# Appendix: Limits and scaling of the vibrational formation entropy of a vacancy in germanium

## A.1 Definition and mode counting

Consider a harmonic crystal at fixed volume, with force constants independent of temperature. A periodic cell holds $N$ atoms when perfect and $N+d$ with a defect, where $d=-1$ for a vacancy and $d=+1$ for a self-interstitial. Without the three uniform translations, the two cells have $3(N-1)$ frequencies $\omega$ and $3(N+d-1)$ frequencies $\omega'$, all taken to be positive. A mode with $x=\hbar\omega/kT$ has entropy $k\,s(x)$, where

$$s(x)=\frac{x}{e^x-1}-\ln(1-e^{-x})=1-\ln x+\frac{x^2}{24}-\frac{x^4}{960}+\dots \tag{1}$$

The series converges for $x<2\pi$. We define the formation entropy by comparing equal numbers of modes:

$$\frac{S_f}{k}=\sum s(x')-w\sum s(x),\qquad w=\frac{N+d-1}{N-1}. \tag{2}$$

When every $x$ and $x'$ is small, the constant terms cancel and $S_f$ tends to the classical value

$$\frac{S_{\rm cl}}{k}=\sum\ln\frac{kT}{\hbar\omega'}-w\sum\ln\frac{kT}{\hbar\omega}=\ln\frac{\bar\omega^{3d}\prod\omega}{\prod\omega'}, \tag{3}$$

with $\bar\omega$ the geometric mean of the perfect-cell frequencies. The frequency ratio is dimensionless, $T$ and $\hbar$ drop out, and each mode softened by a factor $r<1$ adds $k\ln(1/r)$. Replacing $w$ in (3) by the atom ratio $(N+d)/N$ adds $(3d/N)\ln(kT/\hbar\bar\omega)$, which vanishes as $N\to\infty$.

## A.2 Model and dimensionless groups

We assume atoms of mass $M$ on a diamond lattice of cubic constant $a$. Each nearest-neighbour bond stores the energy $\tfrac12K|\mathbf u_i-\mathbf u_j|^2$, where $\mathbf u_i$ is a displacement. A vacancy removes one atom with its four bonds and joins the four neighbours pairwise by six springs of stiffness $\beta K$. The assumed parameter $\beta$ is negative for additional softening and positive for rebonding.

The three Cartesian components decouple. Each has $\omega^2=K\mu/M$, where $\mu$ is an eigenvalue of the dimensionless stiffness matrix, $L$ for the perfect cell and $L'$ for the defect cell. For $n\times n\times n$ primitive cells, with $n\ge2$ and $N=2n^3$, the eigenvalues of $L$ are

$$\mu=4\pm|f|,\qquad f=1+e^{i\phi_1}+e^{i\phi_2}+e^{i\phi_3},$$

where the phases are multiples of $2\pi/n$. The highest frequency, $\omega_m=\sqrt{8K/M}$, defines the temperature $\Theta=\hbar\omega_m/k$.

Since $x^2=(\Theta/T)^2\mu/8$, the ratio $S_f/k$ is a function of three groups: $\Theta/T$, $\beta$ and $N$. Mass and stiffness enter through $\Theta\propto\sqrt{K/M}$, so $S_{\rm cl}$ is independent of both.

## A.3 Closed form in the classical limit

Let $D$ and $D'$ be the products of the nonzero eigenvalues of $L$ and $L'$. For a symmetric matrix with zero row sums and one zero eigenvalue, this product is the matrix size times any diagonal cofactor.

Gaussian elimination of the central atom from $L$ extracts a factor 4 and leaves springs $K/4$ between each pair of its neighbours. The matrix $L'$ differs from this reduced matrix by $vP$. Here $v=4\beta-1$, and $P$ projects onto the three displacement patterns of the four neighbours that sum to zero.

Let $G_0$, $G_1$ and $G_2$ be the on-site, first-neighbour and second-neighbour elements of the pseudo-inverse $G$ of $L$. The relation $(LG)_{ij}=\delta_{ij}-1/N$ gives

$$4(G_0-G_1)=1-\frac1N,\qquad 4G_1-G_0-3G_2=-\frac1N .$$

Each zero-sum pattern therefore has the response $g=G_0-G_2=\tfrac13(1-2/N)$, and the matrix determinant lemma yields

$$\frac{D'}{D}=\frac{N-1}{4N}\,(1+vg)^3. \tag{4}$$

The defect is stable if $1+vg>0$. We take $\beta>-\tfrac12$, which ensures this for every $N$.

With $z_N=\ln D/(N-1)$, equation (3) reads $S_{\rm cl}/k=-\tfrac32[\ln(D'/D)+z_N]$, or

$$\frac{S_{\rm cl}}{k}=\frac32\left[\ln\frac{27}{2}-z_N-\ln\left(1-\frac1N\right)\right]-\frac92\ln\left(1+2\beta+\frac{1-4\beta}{N}\right). \tag{5}$$

As $N\to\infty$, $z_N$ tends to the phase average $z=\tfrac12\langle\ln(16-|f|^2)\rangle$, which equals 1.2065. The classical entropy becomes

$$\frac{S_\infty}{k}=\frac{S_0}{k}-\frac92\ln(1+2\beta),\qquad \frac{S_0}{k}=\frac32\left(\ln\frac{27}{2}-z\right). \tag{6}$$

Bond removal by itself thus gives $S_0/k$ = 2.09.

## A.4 Regimes of the softening parameter

The $\beta$ dependence in (6) is that of nine oscillators whose frequencies scale as $\sqrt{1+2\beta}$. It has three regimes.

- **Weak springs**, $|\beta|\ll\tfrac12$: $(S_\infty-S_0)/k=-9\beta+9\beta^2+\dots$
- **Stiff rebonding**, $\beta\gg\tfrac12$: $(S_\infty-S_0)/k=-\tfrac92\ln2\beta-9/(4\beta)+\dots$
- **Near instability**, $\beta\to-\tfrac12$: the entropy diverges logarithmically, gaining $\tfrac92k\ln2$ each time $1+2\beta$ is halved.

The crossover from linear to logarithmic behaviour lies at $|\beta|\sim\tfrac12$. Rebonding cancels the entropy of bond removal at $\beta_0=\tfrac12(e^{2S_0/9k}-1)$ = 0.296.

## A.5 Regimes of temperature

**High temperature.** The powers of $x$ in (1) sum to traces of the stiffness matrices. The perfect cell has $\operatorname{tr}L=4N$ and $\operatorname{tr}L^2=20N$. The vacancy removes one row and column, changes four diagonal elements from 4 to $3+3\beta$, and adds twelve off-diagonal elements $-\beta$. Hence

$$\operatorname{tr}L'-\operatorname{tr}L=12\beta-8,\qquad \operatorname{tr}L'^2-\operatorname{tr}L^2=48\beta^2+72\beta-52 .$$

For $N\to\infty$ the weight $w$ adds 4 and 20 to these differences, and (2) becomes

$$\frac{S_f}{k}=\frac{S_\infty}{k}-\frac{1-3\beta}{16}\left(\frac{\Theta}{T}\right)^2+\frac{4-9\beta-6\beta^2}{2560}\left(\frac{\Theta}{T}\right)^4+\dots \tag{7}$$

The added springs raise an eigenvalue by at most $4\max(\beta,0)$, so the series converges for $2\pi T>\Theta\sqrt{1+\max(\beta,0)/2}$. For $S_\infty\neq0$, the leading correction has the relative magnitude $(T_q/T)^2$, where

$$T_q=\Theta\left|\frac{(1-3\beta)k}{16S_\infty}\right|^{1/2}.$$

**Low temperature.** Take $N\to\infty$ first and then $T\to0$ at fixed $\beta$. The excited modes are sound waves of wavenumber $q$, with $\mu=q^2a^2/8$ and speed $c_s=\omega_ma/8$. With a volume $a^3/8$ per atom, the Debye law gives the entropy per atom $s_D=(128\pi^2/15)\,k\,(T/\Theta)^3$.

A uniform displacement gradient moves the four neighbours of a site, relative to that site, in a zero-sum pattern of squared norm $U$. The perfect cell then stores the energy $NKU/4$. Once the atoms have readjusted, the defect adds $\tfrac12KtU$, with $t=v/(1+vg)$.

The stiffness therefore changes by the fraction $2t/N$ and the density by $-1/N$, so $c_s^2$ changes by $(2t+1)/N$. The cell entropy scales as $c_s^{-3}$, and the reference in (2) contains one atom fewer than the perfect cell. With $g=\tfrac13$,

$$S_f\simeq s_D\left[1-\tfrac32(2t+1)\right]=\frac{128\pi^2}{15}\,\frac{4-19\beta}{1+2\beta}\,k\left(\frac{T}{\Theta}\right)^3. \tag{8}$$

Write this as $Ak(T/\Theta)^3$. When $A$ and $S_\infty$ have the same sign, the asymptote meets the classical plateau at the crossover temperature

$$T_c=\Theta\left(\frac{S_\infty}{Ak}\right)^{1/3}.$$

For $4/19<\beta<\beta_0$ the signs differ: $S_f$ is negative at low temperature and positive at high temperature.

## A.6 Regimes of cell size

To find the size dependence of $\ln D$, shift every eigenvalue of $L$ by $m^2$. For large $n$ and small $m$, the sum of logarithms differs from its phase-average value through the acoustic branch $\mu\propto q^2$, and hence by a function of $mn$. The zero mode makes this function approach $\ln(mn)^2$ plus a constant as $m\to0$. Removing that mode's $\ln m^2$ leaves $2\ln n$ plus a constant, so that

$$\ln D\simeq Nz+\tfrac23\ln N+C,$$

with $C$ independent of $N$. Expansion of (5) then gives

$$\frac{S_{\rm cl}-S_\infty}{k}\simeq-\frac1N\left[\ln N+\frac32(z+C-1)+\frac92\,\frac{1-4\beta}{1+2\beta}\right]. \tag{9}$$

This expansion requires $N\gg1$ and $N\gg N_\times=|1-4\beta|/(1+2\beta)$. The crossover size $N_\times$ diverges at the instability. In the opposite regime, $N\ll N_\times$, the last term of (5) saturates at $\tfrac92\ln(N/3)$.

How soft can the vacancy become before a finite cell misses its entropy? The plot compares (5) for cells of 16, 128 and 432 atoms with the infinite-crystal result (6), which is a straight line on a logarithmic axis of $1+2\beta$ and passes through zero at $\beta_0$ = 0.296. Each cell stays close to this line for stiff springs but levels off below $1+2\beta\approx3/N$, where $N_\times$ exceeds $N$, so a larger cell follows the divergence closer to the instability.

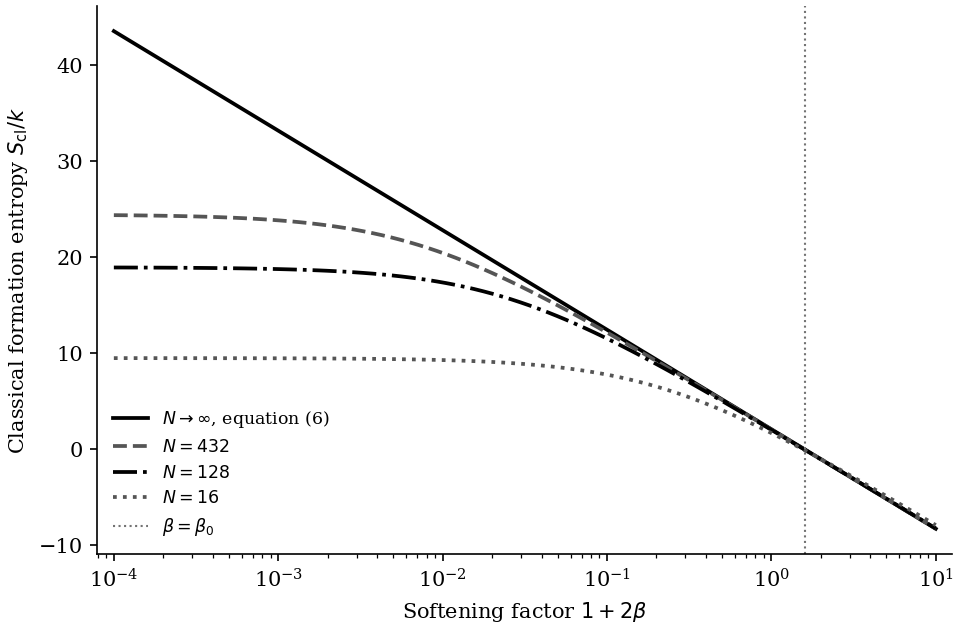

A finite cell also cuts off the acoustic branch at $q=2\pi\sqrt3/(na)$. Equation (8) therefore requires $T\gg T_N=\sqrt3\,\pi\Theta/(4n)$.

## A.7 Numbers for germanium

We identify $\omega_m$ with the transverse optical mode of germanium at 300.9 cm⁻¹ (compiled value, Ioffe Institute), which gives $\Theta$ = 433 K. The table lists results of the spring model for four assumed values of $\beta$, with $N\to\infty$.

| $\beta$ | $S_\infty/k$ | $T^{-2}$ term of (7) at 900 K | $T_q$ (K) | $T_c$ (K) |
|---|---|---|---|---|
| -0.4 | 9.34 | -0.0318 | 52.5 | 53.7 |
| -0.1 | 3.10 | -0.0188 | 70.1 | 74.0 |
| 0 | 2.09 | -0.0145 | 74.8 | 79.6 |
| 1.0 | −2.85 | 0.0289 | 90.7 | 81.9 |

In all four cases both crossover temperatures lie below $\Theta/4$. At 900 K the leading quantum correction is less than 2 percent of $|S_\infty|$.

For $\beta=0$, equation (5) gives $S_{\rm cl}/k$ = 2.027 with 128 atoms and 2.072 with 432 atoms, against 2.094 for the infinite crystal. The larger cell has $T_N$ = 98.2 K, above every tabulated $T_c$. It therefore reproduces this classical entropy to within 2 percent, yet leaves no interval $T_N\ll T\ll T_c$ for the cubic law (8).